# How an error reveals the missing term

Two atoms fly past each other and repel. Their potential energy is $V(r)=C/r^s$, with $r$ their separation; a larger $s$ makes it fall off faster. We treat the collision classically, with no energy lost inside the atoms.

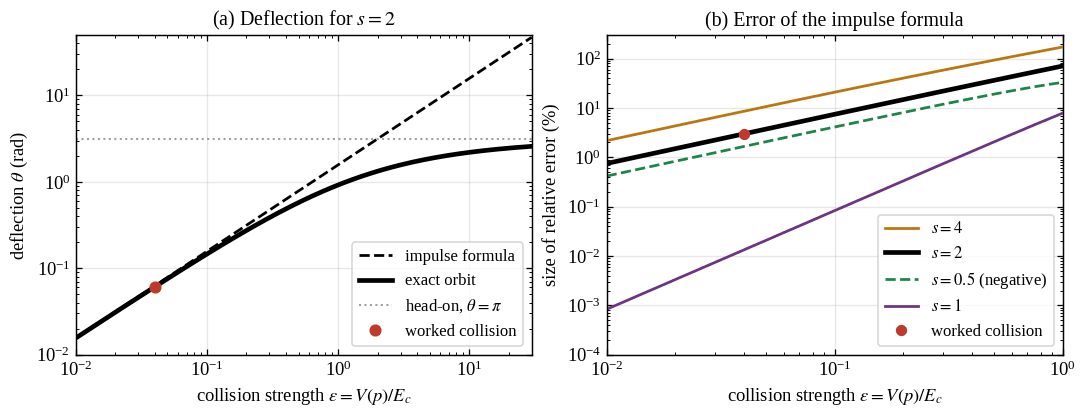

Start with the horizontal axis on the left. Suppose there were no force: the atoms would pass at a smallest distance $p$. Take the potential energy at that distance and divide it by $E_c$, the energy of their relative motion. That ratio is the collision strength $\varepsilon$. The vertical axis is the deflection $\theta$: the angle by which one atom's motion turns, as seen from the other.

Now the dashed line. Here we pretend that the path stays straight, add up the sideways push along it, and turn that into an angle. Double $\varepsilon$ and the angle doubles.

The solid curve is the true orbit for $s=2$. On the left the two run together. Now go right, to where the dashed line crosses the dotted one. There the formula says that each atom sees the other go straight back. Drop down to the solid curve at the same $\varepsilon$: the real deflection is less than half of that.

So the formula is for weak collisions. How weak? The right panel shows the gap as a percentage. Find the red dot, at $\varepsilon=0.04$, and read its error. Now let the atoms pass at twice the distance. For $s=2$, $V(p)$ falls to a quarter, so $\varepsilon$ becomes 0.01, at the left edge. Follow the black line there: the error has also fallen to about a quarter.

An error proportional to $\varepsilon$, in an angle that is itself proportional to $\varepsilon$, means that the first term we left out goes as $\varepsilon^2$.

Next, the purple line, $s=1$: the electric repulsion between two point charges. Go from $\varepsilon=0.01$ to $0.1$ and count the powers of ten that it climbs. The black line climbs one. Your count for purple is the power of $\varepsilon$ in its error. Add one, and you have the first missing term in the angle.

Where did the $\varepsilon^2$ term go? Make the charges attract instead, so that $\varepsilon$ changes sign. For a $1/r$ potential, the exact orbit then bends by the same angle, towards the other side. A term in $\varepsilon^2$ would not change sign with the force, so it can't be there.

Last, the green dashed line, $s=0.5$. Its label says "negative": here the formula gives too small an angle, while for $s=2$ and $s=4$ it gives too large a one. Between green and black the error must pass through zero, and for weak collisions it does so very near $s=1$. That's why purple lies so far below its neighbours on both sides.